Dear colleague,

When a driven hopping ion is modelled by a reversible baker map, its steady state has an information dimension below 2. The missing dimension equals the entropy produced per hop, in units of $k_B$, divided by the magnitude of the contracting Lyapunov exponent. I will construct the steady-state measure for you, compute its exponents and its dimension, and then put in numbers for silver ions.

\paragraph{Premises.}
Independent ions of charge $q$ move on an unbounded one-dimensional lattice of spacing $a$ in a uniform field $E$. Each ion makes one hop in each time step $\tau$. It hops forward, in the direction in which $E$ is counted positive, with probability $l$, and backward with probability $r=1-l$, where $0<l<1$. The work done by the field goes into a bath at temperature $T$, and the probabilities obey local detailed balance:
\begin{equation}\label{eq:bias}
\frac{l}{r}=e^{A},\qquad A=\frac{qEa}{k_BT},\qquad
\epsilon\equiv l-r=\tanh\frac{A}{2}.
\end{equation}
Logarithms are natural, and exponents and rates are counted per step.

To make the motion deterministic, give each site $n$ a unit square of internal coordinates, $0\le x<1$ and $0\le y<1$, on which one step acts as
\begin{equation}\label{eq:map}
B(x,y)=
\begin{cases}
\left(x/l,\; ry\right), & x<l \quad (\text{branch } L),\\[2pt]
\left((x-l)/r,\; r+ly\right), & x\ge l \quad (\text{branch } R).
\end{cases}
\end{equation}
Branch $L$ also sends $n$ to $n+1$, and branch $R$ sends $n$ to $n-1$. This is the multibaker chain. Since \eqref{eq:map} does not contain $n$, we can study $B$ on a single square and recover the displacement by counting branches. All dimensions below refer to this square.

The strip of width $l$ is stretched to full width and contracted vertically by the factor $r$. The strip of width $r$ is stretched to full width, contracted by the factor $l$, and placed on top of the first. The two images tile the square, so $B$ is invertible. Its Jacobian determinants are
\begin{equation}\label{eq:jac}
J_L=\frac{r}{l}=e^{-A},\qquad J_R=\frac{l}{r}=e^{A}.
\end{equation}

\paragraph{Reversibility.}
Define time reversal by $G(x,y)=(1-y,\,1-x)$, with $n$ unchanged. It preserves area and is its own inverse. Leave aside the edges of the strips, which have zero area. For $y>r$ the point $G(x,y)$ has first coordinate below $l$ and takes branch $L$, while for $y<r$ it takes branch $R$. Hence
\begin{equation}\label{eq:rev}
GBG(x,y)=
\begin{cases}
G\bigl((1-y)/l,\; r(1-x)\bigr)=\bigl(l+rx,\;(y-r)/l\bigr), & y>r,\\[2pt]
G\bigl(1-y/r,\; 1-lx\bigr)=\bigl(lx,\; y/r\bigr), & y<r.
\end{cases}
\end{equation}
The first line inverts branch $R$ and the second inverts branch $L$, so $GBG=B^{-1}$. Reversal exchanges the two branches and therefore undoes the hop on the lattice as well.

\paragraph{The steady-state measure.}
By a Sinai--Ruelle--Bowen (SRB) measure I mean an invariant probability measure that has a density along the expanding direction and gives the time averages of continuous observables for almost every initial point, where ``almost every'' refers to area. To find it, start from a uniform ensemble and record the branch $s_t\in\{L,R\}$ taken at step $t$.

The motion of $x$ does not involve $y$, and each branch stretches its range of $x$ linearly onto the whole unit interval. By induction, the values of $x_0$ that produce a given word $s_0\ldots s_{t-1}$ with $k$ letters $L$ fill an interval of length $l^k r^{t-k}$, which $t$ steps map linearly onto $[0,1)$. The letters are therefore independent, with probabilities $l$ and $r$, as the hopping model requires. Moreover, $x_t$ is uniform and independent of the word.

The coordinate $y$ stores the word. With $f_L(y)=ry$ and $f_R(y)=r+ly$, the value $y_t$ lies in
\begin{equation}\label{eq:interval}
I=f_{s_{t-1}}\circ\cdots\circ f_{s_0}\bigl([0,1)\bigr).
\end{equation}
The $2^t$ intervals of this generation $t$ tile $[0,1)$. Their lengths $|I|$ and their probabilities, or weights, $w(I)$ are
\begin{equation}\label{eq:weights}
|I|=r^k l^{t-k},\qquad w(I)=l^k r^{t-k}.
\end{equation}
Adding a letter further in the past inserts one more function at the right of the composition in \eqref{eq:interval}. This gives the splitting rule on which the rest depends: \emph{an interval splits into a lower part, with the fraction $r$ of its length and $l$ of its weight, and an upper part, with the fraction $l$ of its length and $r$ of its weight.}

The weights are thus consistent from one generation to the next. With $b=\max(l,r)<1$, lengths and weights in generation $t$ are at most $b^t$, so the weights define a unique probability measure $\nu$ on the $y$ axis, without atoms. After $t$ steps the distribution of $y$ agrees with $\nu$ on every interval of generation $t$. As these intervals shrink, the ensemble average of any continuous observable converges to its average with
\begin{equation}\label{eq:srb}
\mu(dx\,dy)=dx\;\nu(dy).
\end{equation}
This measure is invariant. Indeed, $B$ carries the weight $l$ of the left strip to a full-width copy of $\nu$ compressed by $f_L$, and the weight $r$ of the right strip to a copy compressed by $f_R$. These two copies make up $\nu$ again, because \eqref{eq:weights} gives $w(f_LI)=l\,w(I)$ and $w(f_RI)=r\,w(I)$.

Now consider time averages. Under $\mu$, the coordinate $x$ encodes the future letters and $y$ the past letters. All the letters are independent, and $B$ shifts the sequence by one place. Such a Bernoulli shift is ergodic, so for a function $\phi$ continuous on the closed square Birkhoff's theorem gives
\begin{equation}\label{eq:birkhoff}
\lim_{N\to\infty}\frac1N\sum_{t=0}^{N-1}\phi(x_t,y_t)=\int\phi\,d\mu
\end{equation}
for $\mu$-almost every starting point. Since $\mu$ is a product, for almost every $x_0$ there is some $y_0$ for which \eqref{eq:birkhoff} holds. Any other point with the same $x_0$ follows the same branches, and after $t$ steps it lies within $b^t$ of the first. By uniform continuity it has the same time average. Equation \eqref{eq:birkhoff} therefore holds for almost every point in the sense of area. Since $\mu$ is also uniform along $x$, it is the SRB measure.

By the strong law of large numbers, the letter $L$ has frequency $l$ in the word of a $\nu$-typical $y$. For a $y$ drawn uniformly, the lengths in \eqref{eq:weights} give it frequency $r$. For $l\ne r$ these are disjoint sets of points, so $\mu$ is concentrated on a set of zero area. Yet every interval has positive weight, so every box in the square is occupied, and the support of $\mu$ has box-counting dimension 2.

\paragraph{Exponents and contraction rate.}
The derivative of $B$ is diagonal. A horizontal displacement is multiplied by $1/l$ on branch $L$ and by $1/r$ on branch $R$, and a vertical one by $r$ and $l$ respectively. Averaging the logarithms with the branch frequencies $l$ and $r$ gives the Lyapunov exponents
\begin{equation}\label{eq:lyap}
\lambda_+=-l\ln l-r\ln r>0,\qquad
\lambda_-=l\ln r+r\ln l<0.
\end{equation}
From \eqref{eq:jac}, the mean rate of area contraction is
\begin{equation}\label{eq:sigma}
\sigma=-l\ln J_L-r\ln J_R=(l-r)\ln\frac{l}{r}=|\lambda_-|-\lambda_+\ge0.
\end{equation}
The inequality holds because $l-r$ and $\ln(l/r)$ have the same sign, and it is strict for $l\ne r$. It is compatible with \eqref{eq:rev}: reversing a $\mu$-typical point gives an orbit with the frequencies of $L$ and $R$ exchanged, which expands area at the rate $\sigma$, but for $l\ne r$ the starting points of such orbits have zero total area.

You can obtain $\sigma$ from a transport measurement. The mean displacement per step is $(l-r)a$, so the drift velocity is $v=\epsilon a/\tau$, and \eqref{eq:bias} turns \eqref{eq:sigma} into
\begin{equation}\label{eq:heat}
\sigma=\epsilon A=\frac{qEv\tau}{k_BT}.
\end{equation}
The numerator is the mean heat given to the bath per hop. Thus $k_B\sigma$ is the entropy produced per hop.

\paragraph{The information dimension.}
Cover the square with boxes of side $\delta$, where $1/\delta$ is an integer, and let $\mu_i$ be their weights. The information dimension is defined by
\begin{equation}\label{eq:def}
D_1=\lim_{\delta\to0}\frac{S(\delta)}{\ln(1/\delta)},\qquad
S(\delta)=-\sum_i\mu_i\ln\mu_i .
\end{equation}
For the product \eqref{eq:srb}, $S(\delta)=\ln(1/\delta)+S_y(\delta)$, where $S_y$ is the entropy of $\nu$ in bins of width $\delta$. I will find $S_y$ by comparing these bins with intervals made by the splitting rule.

For any partition of $[0,1)$ reached by finitely many splittings, define
\begin{equation}\label{eq:HK}
H=-\sum_I w(I)\ln w(I),\qquad K=-\sum_I w(I)\ln|I|.
\end{equation}
Splitting one interval of weight $w$ and length $u$ changes these sums by
\begin{equation}\label{eq:increments}
\begin{aligned}
\Delta H&=-wl\ln(wl)-wr\ln(wr)+w\ln w=w\lambda_+,\\
\Delta K&=-wl\ln(ru)-wr\ln(lu)+w\ln u=w|\lambda_-|.
\end{aligned}
\end{equation}
Both sums vanish for the undivided interval. Whatever the order of splitting, it follows that
\begin{equation}\label{eq:ratio}
H=\frac{\lambda_+}{|\lambda_-|}\,K.
\end{equation}

Now split every interval longer than $\delta$, and repeat until none is left. The process ends because $b<1$. With $m=\min(l,r)$, each final interval satisfies $m\delta<|I|\le\delta$, since its parent was longer than $\delta$. The weights sum to 1, so
\begin{equation}\label{eq:Kbound}
\ln\frac1\delta\le K<\ln\frac1\delta+\ln\frac1m .
\end{equation}
Each final interval meets at most two bins, and each bin meets at most $2+1/m$ final intervals. The entropy of one partition exceeds that of another by at most their conditional entropy. That in turn is at most the logarithm of the largest number of parts of the first that meet one part of the second. Applying this bound in both directions gives
\begin{equation}\label{eq:Sbound}
|S_y(\delta)-H|\le\ln\left(2+\frac1m\right).
\end{equation}
By \eqref{eq:ratio}, \eqref{eq:Kbound} and \eqref{eq:Sbound}, $S_y$ differs from $(\lambda_+/|\lambda_-|)\ln(1/\delta)$ by an amount that stays bounded as $\delta\to0$ at fixed $l$. That amount drops out of the limit \eqref{eq:def}, and we have the result
\begin{equation}\label{eq:D1}
D_1=1+\frac{\lambda_+}{|\lambda_-|}=2-\frac{\sigma}{|\lambda_-|}.
\end{equation}
It holds for the map \eqref{eq:map} at every $0<l<1$. The expanding direction contributes 1, and the contracting direction contributes $\lambda_+/|\lambda_-|$, which is below 1 whenever entropy is produced.

\paragraph{Dependence on the bias.}
Insert $l=(1+\epsilon)/2$ and $r=(1-\epsilon)/2$ into \eqref{eq:lyap}:
\begin{equation}\label{eq:eps}
\begin{aligned}
\lambda_+&=\ln2-\tfrac12\ln(1-\epsilon^2)-\epsilon\operatorname{artanh}\epsilon,\\
|\lambda_-|&=\ln2-\tfrac12\ln(1-\epsilon^2)+\epsilon\operatorname{artanh}\epsilon.
\end{aligned}
\end{equation}
Both are even in $\epsilon$, so reversing your field leaves $D_1$ unchanged. Their derivatives are $-\operatorname{artanh}\epsilon$ and $\operatorname{artanh}\epsilon+2\epsilon/(1-\epsilon^2)$ respectively. Hence $D_1$ falls monotonically with $|\epsilon|$. It starts from 2 at zero bias and tends to 1 as $|\epsilon|\to1$, where $\lambda_+\to0$ and $|\lambda_-|\to\infty$.

At small bias, $\sigma=2\epsilon\operatorname{artanh}\epsilon=2\epsilon^2+\tfrac23\epsilon^4+O(\epsilon^6)$ and $|\lambda_-|=\ln2+\tfrac32\epsilon^2+O(\epsilon^4)$. Their quotient is
\begin{equation}\label{eq:series}
2-D_1=\frac{2(l-r)^2}{\ln2}
+\left[\frac{2}{3\ln2}-\frac{3}{(\ln2)^2}\right](l-r)^4+O(\epsilon^6).
\end{equation}
Since $\epsilon=A/2+O(A^3)$, the leading term in the field is $A^2/(2\ln2)$. The drift thus begins at first order in $E$, and the loss of dimension at second order.

The missing dimension $2-D_1$ from \eqref{eq:D1} is plotted against $A$, its only parameter, on logarithmic axes, together with the first term of \eqref{eq:series} evaluated at $\epsilon=\tanh(A/2)$. Both grow as $A^2$ in weak fields, but in strong fields the exact curve levels off at 1, the whole dimension of the contracting direction, while the first term overshoots that limit. The vertical line marks $A=0.258$ for the silver ions considered below, where the two curves still nearly coincide.

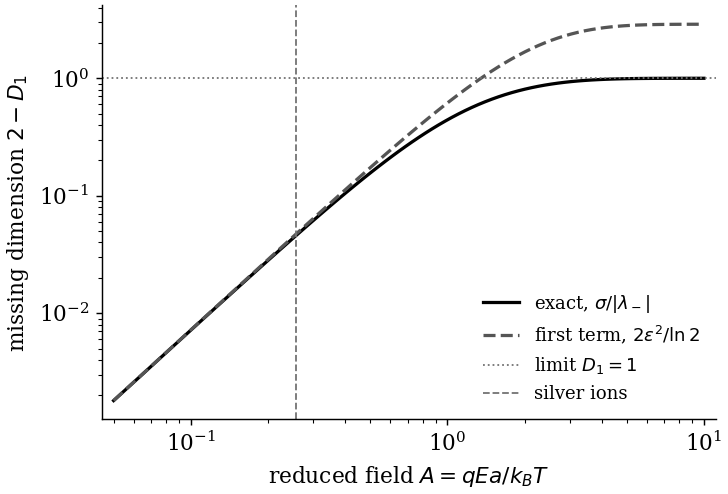

\paragraph{Silver ions in a solid electrolyte.}
Take Ag$^+$ ions, each with one elementary charge, in a model electrolyte that stands in for $\alpha$-AgI as the ion-conducting layer of a memory cell. Apply 1 V across 30 nm at $T=450$ K. I assume a uniform field and treat the interior of the layer as the unbounded chain, with an assumed hop length $a=0.3$ nm and an assumed step time $\tau=10$ ps. The numbers that follow belong to this model.

The field is 33.3 mV/nm, and a forward hop gains the work $qEa=10$ meV against $k_BT=38.8$ meV. Equation \eqref{eq:bias} gives $A=0.258$, $l=0.5641$ and $r=0.4359$, and the ions drift at $v=3.85$ m/s. By \eqref{eq:weights}, the mean density $w(I)/|I|$ in generation 10 ranges from 13.2 in the lowest interval to 0.0759 in the highest. The exponents and the contraction rate per hop are
\begin{equation}
\lambda_+=0.6849,\qquad \lambda_-=-0.7180,\qquad \sigma=0.0331,
\end{equation}
and the bath receives a mean heat of 1.28 meV per hop. The first term of \eqref{eq:series} puts the missing dimension at 0.0474, which is 3.0 per cent above the value 0.0461 from \eqref{eq:D1}; the first two terms give 0.0460. The steady state of the model ion, independent of the choice of $\tau$, has the information dimension
\begin{equation}
D_1=1+\frac{\lambda_+}{|\lambda_-|}=1.954.
\end{equation}